\section*{How does phosphorus uptake in silicon respond when P$_2$ pressure, background doping or temperature changes?}

\textbf{Question.} I hold a silicon crystal at 1000 $^\circ$C under P$_2$ vapour at 4 Pa until the two are in equilibrium. I then change one condition at a time:
\begin{enumerate}
\item the P$_2$ pressure goes up, or down, by a factor of 16;
\item the crystal already contains 3 × 10¹⁹ cm$^{-3}$ of boron, or the same amount of arsenic;
\item the temperature goes up by 50 K at fixed P$_2$ pressure.
\end{enumerate}
Which way does the phosphorus concentration move each time, and by how much? My first guess was Henry's law, with concentration proportional to vapour activity.

\medskip
\textbf{Answer.} Phosphorus enters as an ion together with an electron, so its uptake depends on how many electrons are already there. That fact fixes the signs for boron and arsenic. The sizes need a short derivation.

\subsection*{The law}

Let $C$ be the concentration of dissolved phosphorus, $n$ and $p$ the electron and hole densities, and $n_i$ the intrinsic density at the process temperature. The premises are a dilute solution, full ionisation, non-degenerate carriers and local neutrality. Phosphorus vapour is an ideal gas of P$_2$ at pressure $P$. One dissolved atom uses half a molecule, so equilibrium requires
\begin{equation}
\mu_{\mathrm{P}^+}+\mu_{e}=\tfrac12\,\mu_{\mathrm{P}_2}.
\end{equation}
Each chemical potential is a constant plus $k_BT$ times the logarithm of its concentration or pressure. Hence
\begin{equation}
C\,n=K a,\qquad a=\sqrt{P/P_r},\qquad K=H n_i ,
\end{equation}
where $P_r=$ 1 Pa is the reference pressure and $a$ is the activity of atomic phosphorus on that scale. The constant $H$ is the Henry constant at $n=n_i$.

Neutrality with $np=n_i^2$ reads $n-n_i^2/n=C$. Multiplying by $n$ gives $n^2=n_i^2+Ka$, and therefore
\begin{equation}
C=\frac{Ha}{\sqrt{1+x}},\qquad n=n_i\sqrt{1+x},\qquad x=\frac{Ha}{n_i}.
\end{equation}
The local exponents follow by differentiation at fixed temperature:
\begin{equation}
\frac{d\ln C}{d\ln a}=\frac12+\frac{1}{2(1+x)},\qquad
\frac{d\ln C}{d\ln P}=\frac14+\frac{1}{4(1+x)}.
\end{equation}
From the intrinsic limit $x\to0$ to the extrinsic limit $x\to\infty$, the exponent in $a$ falls from 1 to 1/2. The exponent in P$_2$ pressure falls from 1/2 to 1/4.

For numbers I use a model crystal with assumed values $n_i=$ 10¹⁹ cm$^{-3}$ and $H=$ 1.5 × 10¹⁹ cm$^{-3}$ at 1000 $^\circ$C. Your starting point then has $x=$ 3, $C=$ 1.50 × 10¹⁹ cm$^{-3}$ and $n=$ 2.00 × 10¹⁹ cm$^{-3}$. All sizes below belong to this model.

\subsection*{Change 1: P$_2$ pressure}

\textbf{Reasoning.} More vapour means more phosphorus, but each added donor also adds to the electron density that opposes the next one. The pressure exponent starts at 0.312 and decreases as $x$ grows. Raising the pressure by a factor of 16 must therefore multiply $C$ by something between 2 and 2.38. On the way down the exponent climbs towards 1/2, so $C$ must be divided by something between 2.38 and 4. The downward step is the stronger one.

\textbf{Calculation.} The activity changes by $\sqrt{P'/P}$, and $x$ changes by the same factor. Upwards, $x=$ 12 and $C$ is multiplied by 2.22. Downwards, $x=$ 0.750 and $C$ is divided by 2.65. Both factors lie inside their predicted intervals.

The full law is compared here with Henry's law, $C=Ha$, and with the extrinsic limit, $C=\sqrt{Ka}$, as the P$_2$ pressure varies at 1000 $^\circ$C without background doping, with $n_i=$ 10¹⁹ cm$^{-3}$ and $H=$ 1.5 × 10¹⁹ cm$^{-3}$ held fixed. The full curve follows Henry's law at low pressure and bends towards the extrinsic limit at high pressure. Between the marked pressures it is steeper below your starting point than above it, which is why the downward step is the stronger one.

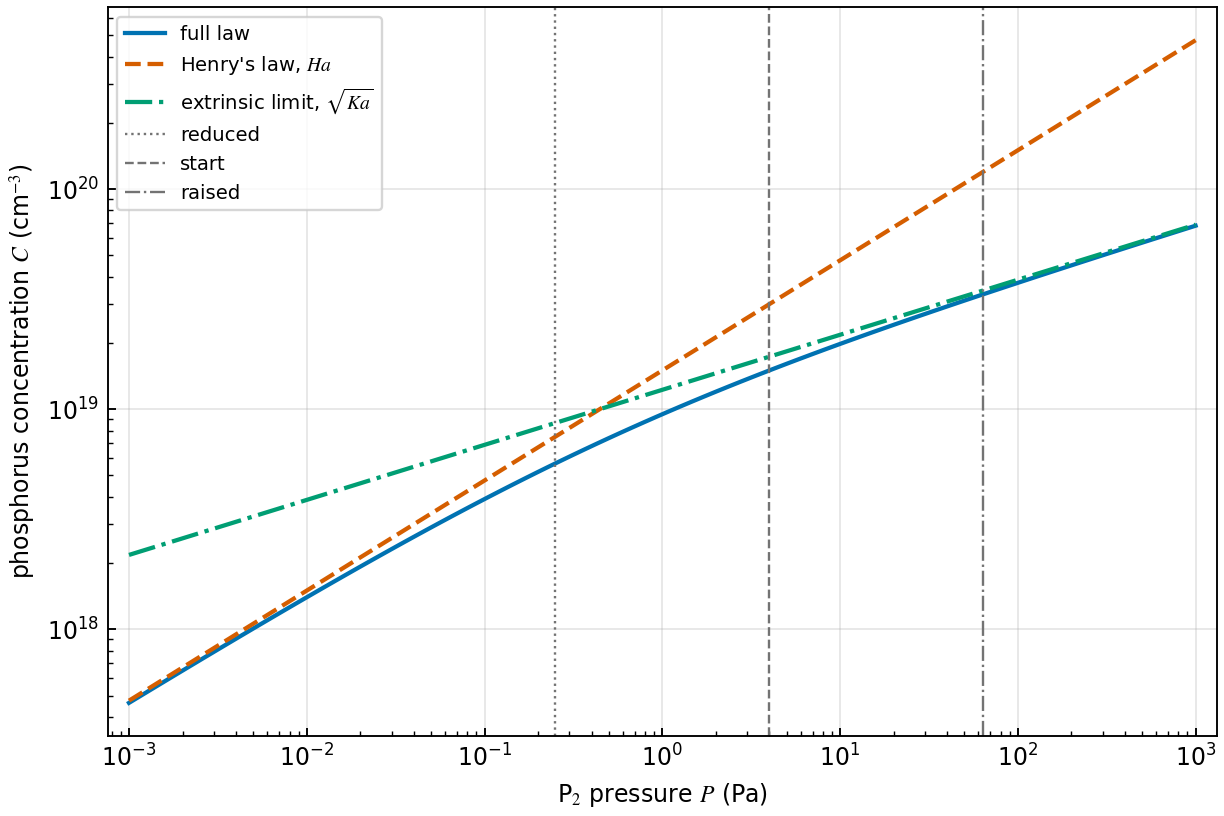

\subsection*{Change 2: boron or arsenic already in the crystal}

\textbf{Reasoning.} Take the background atoms as fully ionised, immobile and without effect on $K$ or $n_i$. Boron removes electrons. Since $Cn$ is fixed by the vapour, $C$ must rise. Arsenic supplies electrons, so $C$ must fall.

The boron case can even be sized without solving an equation. Try $n=p=n_i$. The vapour equilibrium then gives $C=Ha$, and neutrality requires the acceptor concentration to equal $C$. Your boron concentration equals $Ha$ in this model, so the trial solution is the solution: the crystal returns to $n=n_i$, and the Henry value $C=Ha$ is restored.

\textbf{Calculation.} Let $N$ be the background donor concentration minus the background acceptor concentration. Neutrality becomes $n=C+p+N$, with positive root
\begin{equation}
n=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2(1+x)},\qquad C=\frac{Ka}{n}.
\end{equation}
Here $x$ keeps its definition $Ha/n_i$. Boron gives $C=$ 3.00 × 10¹⁹ cm$^{-3}$, which is 2 times the starting value. Arsenic gives $C=$ 7.50 × 10¹⁸ cm$^{-3}$, or 0.500 times the starting value.

These factors are reciprocal. The roots for $+N$ and $-N$ satisfy
\begin{equation}
n(N)\,n(-N)=n_i^2(1+x),
\end{equation}
so $C(N)\,C(-N)=C(0)^2$. Equal amounts of boron and arsenic thus change the phosphorus concentration by inverse factors, although the absolute changes differ.

\subsection*{Change 3: temperature}

\textbf{Reasoning.} Two quantities now move. Let $K\propto e^{-E_K/k_BT}$ and $n_i\propto e^{-E_i/k_BT}$, with assumed constant energies $E_K=$ 0.4 eV and $E_i=$ 0.7 eV. Heating increases $K$, which favours dissolution. It also increases $n_i$, which opposes it.

In the intrinsic limit $C\to Ka/n_i$, governed by $E_K-E_i$, which is negative: heating expels phosphorus. In the extrinsic limit $C\to\sqrt{Ka}$, governed by $E_K/2$, which is positive: heating draws phosphorus in. The sign must therefore depend on the vapour pressure.

\textbf{Calculation.} Differentiating $C=Ka/\sqrt{n_i^2+Ka}$ at fixed $P$ gives
\begin{equation}
\frac{d\ln C}{dT}=\frac{E_K(1+x/2)-E_i}{(1+x)\,k_BT^2}.
\end{equation}
The sign changes at
\begin{equation}
x^*=2\left(\frac{E_i}{E_K}-1\right),
\end{equation}
which is 1.50 here. At 1000 $^\circ$C this corresponds to a P$_2$ pressure of 1 Pa.

Your starting pressure lies above this crossover. The initial slope predicts a rise of 2.7\% over 50 K. Evaluating the full law at the higher temperature gives a rise of 2.0\%. During heating $x$ falls from 3 to 2.13, still above $x^*$, so the sign holds throughout the step.

Repeat the heating at the reduced pressure of Change 1, where $x=$ 0.750. Now $C$ falls by 3.6\%. The same temperature step has the opposite effect because the crystal starts on the other side of the crossover.

\subsection*{All changes together}

Each row starts from 4 Pa and 1000 $^\circ$C without background doping.

\medskip
\begin{tabular}{lll}
Single change & $C$ (cm$^{-3}$) & $C$ relative to start\\
\hline
None & 1.50 × 10¹⁹ & 1\\
Pressure multiplied by 16 & 3.33 × 10¹⁹ & 2.22\\
Pressure divided by 16 & 5.67 × 10¹⁸ & 0.378\\
Boron background & 3.00 × 10¹⁹ & 2\\
Arsenic background & 7.50 × 10¹⁸ & 0.500\\
Heating by 50 K & 1.53 × 10¹⁹ & 1.02\\
\end{tabular}
\medskip

Your Henry-law guess would have multiplied $C$ by 4 for the pressure increase, because $a$ grows as $\sqrt P$. The electrons supplied by the phosphorus reduce that factor to 2.22.